# Entanglement of two spins during a partial SWAP pulse

## Problem

A GaAs double quantum dot holds one electron in each of its two dots, A and B, and is described by the following model. The orbital state is frozen, so that the dot label identifies each spin and the state space is $\mathbb C^2\otimes\mathbb C^2$. The pair is isolated, so that a pure state stays pure. The kets $|0\rangle$ and $|1\rangle$ denote spin up and spin down along $z$, and the first label in $|jk\rangle$ belongs to dot A. Spin operators are dimensionless, $\mathbf S=\boldsymbol\sigma/2$, with $\boldsymbol\sigma$ the Pauli matrices.

A rectangular gate pulse switches on the exchange interaction

$$H=J\,\mathbf S_A\cdot\mathbf S_B$$

for a time $\tau$ = 0.7 ns. Before and after the pulse the spins are uncoupled. The exchange energy has the assumed value $J$ = 1.0 μeV, and all numerical results are those of this model.

**(a)** Show that a normalized pure state of two finite-dimensional systems can be written as $\sum_i\sqrt{\lambda_i}\,|a_i\rangle|b_i\rangle$ with orthonormal sets $|a_i\rangle$ and $|b_i\rangle$. Express the entropy of entanglement $E$, defined as the von Neumann entropy of either reduced state, through the $\lambda_i$.

**(b)** For the state $a|00\rangle+b|01\rangle+c|10\rangle+d|11\rangle$, express the $\lambda_i$ through the concurrence $C=2|ad-bc|$. Find the conditions for a product state and for a state that local unitaries turn into a Bell state.

**(c)** The spins start in $|01\rangle$. Find the state, the $\lambda_i$ and $E$ at the end of the pulse. Find the shortest pulses that give half a bit of entanglement, one bit, and a complete SWAP.

**(d)** Repeat the calculation of the $\lambda_i$ and $E$ when spin A starts along $z$ and spin B starts in the $xz$ plane, tilted from $z$ towards $x$ by $\theta=2\pi/3$. Find the vectors $|a_i\rangle$ and $|b_i\rangle$.

**(e)** The spins start in $|01\rangle$, and a Zeeman term $\varepsilon_AS_A^z+\varepsilon_BS_B^z$ is added to $H$. For the assumed differences $\Delta=\varepsilon_A-\varepsilon_B$ = 0.50 μeV and 2.0 μeV, find $E$ at the end of the pulse, and decide whether some pulse length gives one bit.

## Solution

### (a) The Schmidt decomposition

In orthonormal bases of the two subsystems, write

$$|\psi\rangle=\sum_{j,k}M_{jk}\,|j\rangle|k\rangle ,\qquad \sum_{j,k}|M_{jk}|^2=1 .$$

The partial traces of $|\psi\rangle\langle\psi|$ are the reduced states, with matrices

$$\rho_A=MM^\dagger,\qquad \rho_B=M^{\mathsf T}M^* . \tag{1}$$

The operator $\rho_A$ is Hermitian and positive semidefinite and has unit trace. By the spectral theorem it has an orthonormal eigenbasis $|a_i\rangle$, with eigenvalues $\lambda_i\ge0$ that sum to one. Expanding $|\psi\rangle$ in this basis gives

$$|\psi\rangle=\sum_i|a_i\rangle|w_i\rangle,\qquad |w_i\rangle=\big(\langle a_i|\otimes\mathbb 1\big)|\psi\rangle ,$$

where the $|w_i\rangle$ are vectors of subsystem B. Their scalar products are

$$\langle w_k|w_i\rangle=\langle\psi|\big(|a_k\rangle\langle a_i|\otimes\mathbb 1\big)|\psi\rangle=\langle a_i|\rho_A|a_k\rangle=\lambda_i\,\delta_{ik}.$$

Hence $|w_i\rangle$ vanishes when $\lambda_i=0$, and the remaining vectors $|b_i\rangle=|w_i\rangle/\sqrt{\lambda_i}$ are orthonormal. This gives the Schmidt decomposition

$$|\psi\rangle=\sum_{\lambda_i>0}\sqrt{\lambda_i}\;|a_i\rangle|b_i\rangle . \tag{2}$$

We call the $\lambda_i$ the Schmidt weights and $|a_i\rangle$, $|b_i\rangle$ the Schmidt vectors. Tracing out A in (2) yields $\rho_B=\sum_i\lambda_i|b_i\rangle\langle b_i|$. The two reduced states therefore have the same nonzero eigenvalues, even if their dimensions differ, and the same entropy:

$$E=-\operatorname{Tr}\rho_A\log_2\rho_A=-\operatorname{Tr}\rho_B\log_2\rho_B=-\sum_i\lambda_i\log_2\lambda_i . \tag{3}$$

With the logarithm to base 2, $E$ is measured in bits, and we set $0\log_20=0$.

Two states are called locally equivalent if a product $U_A\otimes U_B$ of unitaries maps one to the other. Such a product carries the orthonormal sets in (2) into orthonormal sets, so it preserves the weights and $E$. Conversely, if two states have the same weights, unitaries $U_A$ and $U_B$ can be chosen to map the Schmidt vectors of the first onto those of the second. Two pure states are thus locally equivalent if and only if their weights agree.

A product state has a pure reduced state and therefore a single nonzero weight. Conversely, a single nonzero weight makes (2) a product. By (3), this is the case if and only if $E=0$.

### (b) Two spins

For two spins the coefficient matrix is

$$M=\begin{pmatrix}a&b\\c&d\end{pmatrix}.$$

The trace and determinant of $\rho_A=MM^\dagger$ fix its two eigenvalues:

$$\lambda_++\lambda_-=1,\qquad \lambda_+\lambda_-=|\det M|^2=|ad-bc|^2=\frac{C^2}{4}.$$

The weights are the roots of $\lambda^2-\lambda+C^2/4=0$,

$$\lambda_\pm=\frac{1\pm\sqrt{1-C^2}}{2}. \tag{4}$$

They are real because $\rho_A$ is Hermitian, so $0\le C\le1$.

A state is a product if and only if $\lambda_-=0$, that is, $C=0$. The four Bell states $(|00\rangle\pm|11\rangle)/\sqrt2$ and $(|01\rangle\pm|10\rangle)/\sqrt2$ each have the weights $\lambda_\pm=1/2$. By part (a), a state is locally equivalent to a Bell state if and only if it has these weights, that is, $C=1$. Its entropy is then one bit.

To follow $E$ between these limits, put $r=\sqrt{1-C^2}$. Equations (3) and (4) give

$$\frac{dE}{dr}=-\frac12\log_2\frac{1+r}{1-r}<0\qquad(0<r<1).$$

Since $r$ falls as $C$ rises, $E$ increases strictly with $C$, and a pulse that maximizes $C$ also maximizes $E$.

The quantity $r$ is the polarization of either spin. Write $\rho_A=(\mathbb 1+\mathbf r_A\cdot\boldsymbol\sigma)/2$ with the Bloch vector $\mathbf r_A=\langle\boldsymbol\sigma_A\rangle$, and likewise for B. The eigenvalues of this matrix are $(1\pm|\mathbf r_A|)/2$, and comparison with (4) shows that

$$|\mathbf r_A|=|\mathbf r_B|=\sqrt{1-C^2}. \tag{5}$$

For $0<C<1$ the two weights are distinct and nonzero. The Schmidt vectors $|a_\pm\rangle$ and $|b_\pm\rangle$ are then, up to phases, the spin states that point along $\pm\mathbf r_A$ and $\pm\mathbf r_B$.

### (c) Antiparallel spins

Let $P$ be the SWAP operator, $P|jk\rangle=|kj\rangle$. It equals $+1$ on the triplet and $-1$ on the singlet, where $\mathbf S_A\cdot\mathbf S_B$ equals $1/4$ and $-3/4$, respectively. Therefore $\mathbf S_A\cdot\mathbf S_B=P/2-1/4$. Because $P^2=\mathbb 1$, a pulse of length $t$ produces

$$e^{-iHt/\hbar}=e^{i\varphi/4}\left(\cos\frac\varphi2\;\mathbb 1-i\sin\frac\varphi2\;P\right),\qquad \varphi=\frac{Jt}{\hbar}. \tag{6}$$

The overall phase $e^{i\varphi/4}$ cancels in the reduced states and is dropped below. At $\varphi=\pi$ the operator is proportional to $P$, and a pulse with $0<\varphi<\pi$ is a partial SWAP.

Applied to $|01\rangle$, the pulse gives

$$|\psi\rangle=\cos\frac\varphi2\,|01\rangle-i\sin\frac\varphi2\,|10\rangle,\qquad C=|\sin\varphi| . \tag{7}$$

For $0<\varphi<\pi/2$ this already has the form (2), with $\lambda_+=\cos^2(\varphi/2)$ and $\lambda_-=\sin^2(\varphi/2)$. The Schmidt vectors are $|a_+\rangle=|0\rangle$, $|b_+\rangle=|1\rangle$, $|a_-\rangle=|1\rangle$ and $|b_-\rangle=-i|0\rangle$.

For the given pulse,

$$\varphi=(1.0\ \mu\text{eV})(0.7\ \text{ns})\,/\,(0.6582\ \mu\text{eV ns})=1.063,$$

which is less than $\pi/2$. The final state is

$$|\psi\rangle=0.862\,|01\rangle-0.507\,i\,|10\rangle ,$$

with $C$ = 0.874. Equation (4) gives $\lambda_+$ = 0.743 and $\lambda_-$ = 0.257, and (3) gives

$$E=0.822\ \text{bit}.$$

The entropy rises monotonically on $0\le\varphi\le\pi/2$. Solving (3) numerically for $E=1/2$ gives $\lambda_-$ = 0.110, so half a bit is first reached at

$$t_{1/2}=\frac{2\hbar}{J}\arcsin\sqrt{\lambda_-}=0.445\ \text{ns}.$$

One bit requires $C=1$, which first occurs at $\varphi=\pi/2$, and the complete SWAP takes twice as long:

$$t_{\rm Bell}=\frac{\pi\hbar}{2J}=1.03\ \text{ns},\qquad t_{\rm SWAP}=\frac{\pi\hbar}{J}=2.07\ \text{ns}.$$

At $t_{\rm Bell}$ the state is $(|01\rangle-i|10\rangle)/\sqrt2$, which the local unitary $\operatorname{diag}(1,-i)$ on spin A turns into the singlet. At $t_{\rm SWAP}$ the state is $-i|10\rangle$: the spins have exchanged their states, and $E$ has returned to zero.

### (d) Tilted spins

For a tilt $0\le\theta\le\pi$ the initial state is $\cos(\theta/2)|00\rangle+\sin(\theta/2)|01\rangle$. Since $P|00\rangle=|00\rangle$, equation (6) gives

$$M=\begin{pmatrix}e^{-i\varphi/2}\cos\frac\theta2&\ \sin\frac\theta2\cos\frac\varphi2\\[4pt]-i\sin\frac\theta2\sin\frac\varphi2&0\end{pmatrix},\qquad C=\sin^2\frac\theta2\;|\sin\varphi| . \tag{8}$$

Parallel spins, $\theta=0$, remain in a product state for every pulse length. The value $C=1$ requires $\theta=\pi$, the case of part (c).

For $\theta=2\pi/3$ the factor $\sin^2(\theta/2)$ is $3/4$. The given pulse then produces $C$ = 0.656, with weights $\lambda_+$ = 0.878 and $\lambda_-$ = 0.122, and

$$E=0.536\ \text{bit}.$$

The largest entropy available from this initial state belongs to $C=3/4$. It is 0.656 bit and is first reached at $\varphi=\pi/2$.

The Schmidt vectors follow from the Bloch vectors. Inserting (8) in (1), and using $\rho_{01}=(r_x-ir_y)/2$ and $\rho_{00}-\rho_{11}=r_z$ for each spin, we obtain

$$\mathbf r_A=\left(\sin\theta\sin^2\frac\varphi2,\ \ -\frac12\sin\theta\sin\varphi,\ \ \cos^2\frac\varphi2+\cos\theta\sin^2\frac\varphi2\right),$$

$$\mathbf r_B=\left(\sin\theta\cos^2\frac\varphi2,\ \ \frac12\sin\theta\sin\varphi,\ \ \sin^2\frac\varphi2+\cos\theta\cos^2\frac\varphi2\right).$$

Their sum, $(\sin\theta,\,0,\,1+\cos\theta)$, is independent of $\varphi$, which expresses the conservation of total spin by $H$. At the end of the given pulse both vectors have the length 0.755, in agreement with (5), and their directions are

$$\mathbf n_A=(0.295,\ −0.501,\ 0.814),\qquad \mathbf n_B=(0.852,\ 0.501,\ −0.151).$$

The vectors $|a_\pm\rangle$ are the spin states along $\pm\mathbf n_A$. The vectors $|b_\pm\rangle$ are those along $\pm\mathbf n_B$, with phases fixed by $\sqrt{\lambda_\pm}\,|b_\pm\rangle=(\langle a_\pm|\otimes\mathbb 1)|\psi\rangle$.

Suppose that spin A is measured along $\mathbf n_A$ and spin B along $\mathbf n_B$. By (2) and the Born rule, both results are "up" with probability 0.878 and both are "down" with probability 0.122, while opposite results have probability zero. The entropy of entanglement equals the Shannon entropy of this shared result.

### (e) Unequal Zeeman energies

The added term can be written as

$$\frac{\varepsilon_A+\varepsilon_B}{2}\,(S_A^z+S_B^z)+\frac\Delta2\,(S_A^z-S_B^z).$$

The full Hamiltonian $H'$ commutes with $S_A^z+S_B^z$, so the state stays in the span of $|01\rangle$ and $|10\rangle$, where the first of these two terms vanishes. In that basis

$$H'=-\frac J4\,\mathbb 1+\frac12\begin{pmatrix}\Delta&J\\J&-\Delta\end{pmatrix}.$$

The square of the last matrix is $W^2\mathbb 1$, with $W=\sqrt{J^2+\Delta^2}$. The exponential series therefore splits into a cosine and a sine, as in (6). Apart from an overall phase,

$$|\psi\rangle=\left(\cos\frac\chi2-i\frac\Delta W\sin\frac\chi2\right)|01\rangle-i\frac JW\sin\frac\chi2\,|10\rangle,\qquad\chi=\frac{Wt}{\hbar}.$$

The weights are $p$ and $1-p$, where $p$ is the probability of finding the spins exchanged:

$$p=\frac{J^2}{J^2+\Delta^2}\sin^2\frac\chi2,\qquad C=2\sqrt{p(1-p)} . \tag{9}$$

One bit requires $p=1/2$. As the pulse length varies, $p$ covers the interval from zero to $J^2/W^2$. A state locally equivalent to a Bell state can thus be reached from $|01\rangle$ with a single rectangular pulse if and only if $|\Delta|\le J$. The shortest such pulse has the length

$$t_{\rm Bell}=\frac{2\hbar}{W}\arcsin\frac{W}{\sqrt2\,J}, \tag{10}$$

which reduces to $\pi\hbar/2J$ at $\Delta=0$. For $|\Delta|>J$, the probability $p$ stays below $1/2$, where $C$ increases with $p$. The maximum then first occurs at $\chi=\pi$:

$$C_{\max}=\frac{2J|\Delta|}{J^2+\Delta^2},\qquad t_{\max}=\frac{\pi\hbar}{W}. \tag{11}$$

For $\Delta$ = 0.50 μeV we have $W$ = 1.12 μeV. The given pulse yields $\chi$ = 1.19, $p$ = 0.251 and $E$ = 0.813 bit. Since $\Delta<J$, one bit can be reached, and (10) gives $t_{\rm Bell}$ = 1.07 ns, longer than the 1.03 ns of part (c).

For $\Delta$ = 2.0 μeV we have $W$ = 2.24 μeV. The given pulse yields $\chi$ = 2.38, $p$ = 0.172 and $E$ = 0.663 bit. Since $\Delta>J$, no pulse length gives one bit. By (11) the concurrence peaks at $C_{\max}$ = 0.800 after 0.925 ns, where $E$ = 0.722 bit.

Inserting the concurrences (7), (8) and (9) in (4) and (3) gives $E$ for any pulse length, plotted here for the four cases of parts (c) to (e) at $J$ = 1.0 μeV. Starting from $|01\rangle$, the spins reach one bit after 1.03 ns for $\Delta=0$ and only slightly later for $\Delta=J/2$, whereas for $\Delta=2J$ the entropy peaks at 0.722 bit. The tilted state reaches only 0.656 bit, and both curves with $\Delta=0$ return to zero at the complete SWAP, after 2.07 ns.

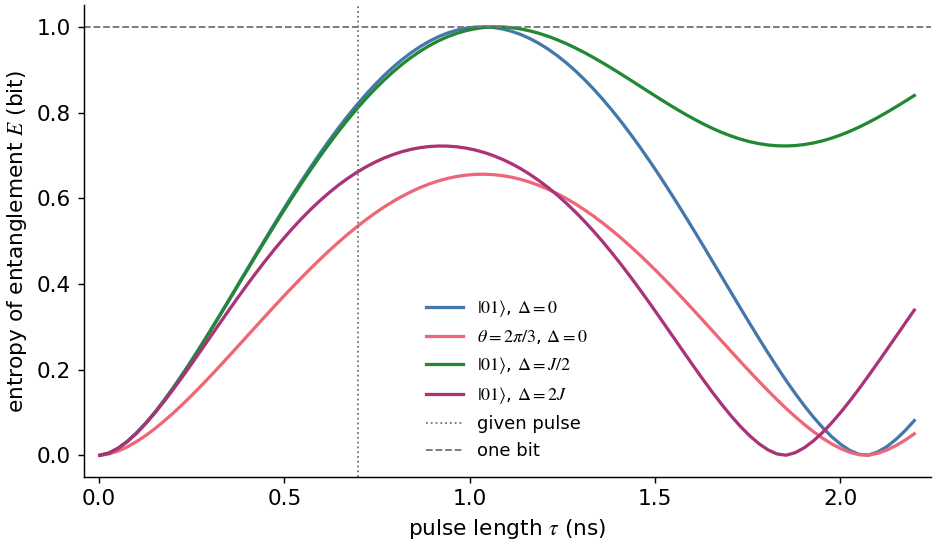

### Results

For an isolated pair in a pure state, with $J$ and $\Delta$ constant during the pulse of 0.7 ns, the model gives the following values. The angle $\theta=\pi$ denotes the initial state $|01\rangle$.

| Initial angle $\theta$ | $\Delta$ (μeV) | $C$ | $\lambda_+$ | $\lambda_-$ | $E$ (bit) | Largest $E$ over all pulse lengths (bit) |
|---|---|---|---|---|---|---|
| $\pi$ | 0 | 0.874 | 0.743 | 0.257 | 0.822 | 1 |
| $2\pi/3$ | 0 | 0.656 | 0.878 | 0.122 | 0.536 | 0.656 |
| $\pi$ | 0.50 | 0.867 | 0.749 | 0.251 | 0.813 | 1 |
| $\pi$ | 2.0 | 0.755 | 0.828 | 0.172 | 0.663 | 0.722 |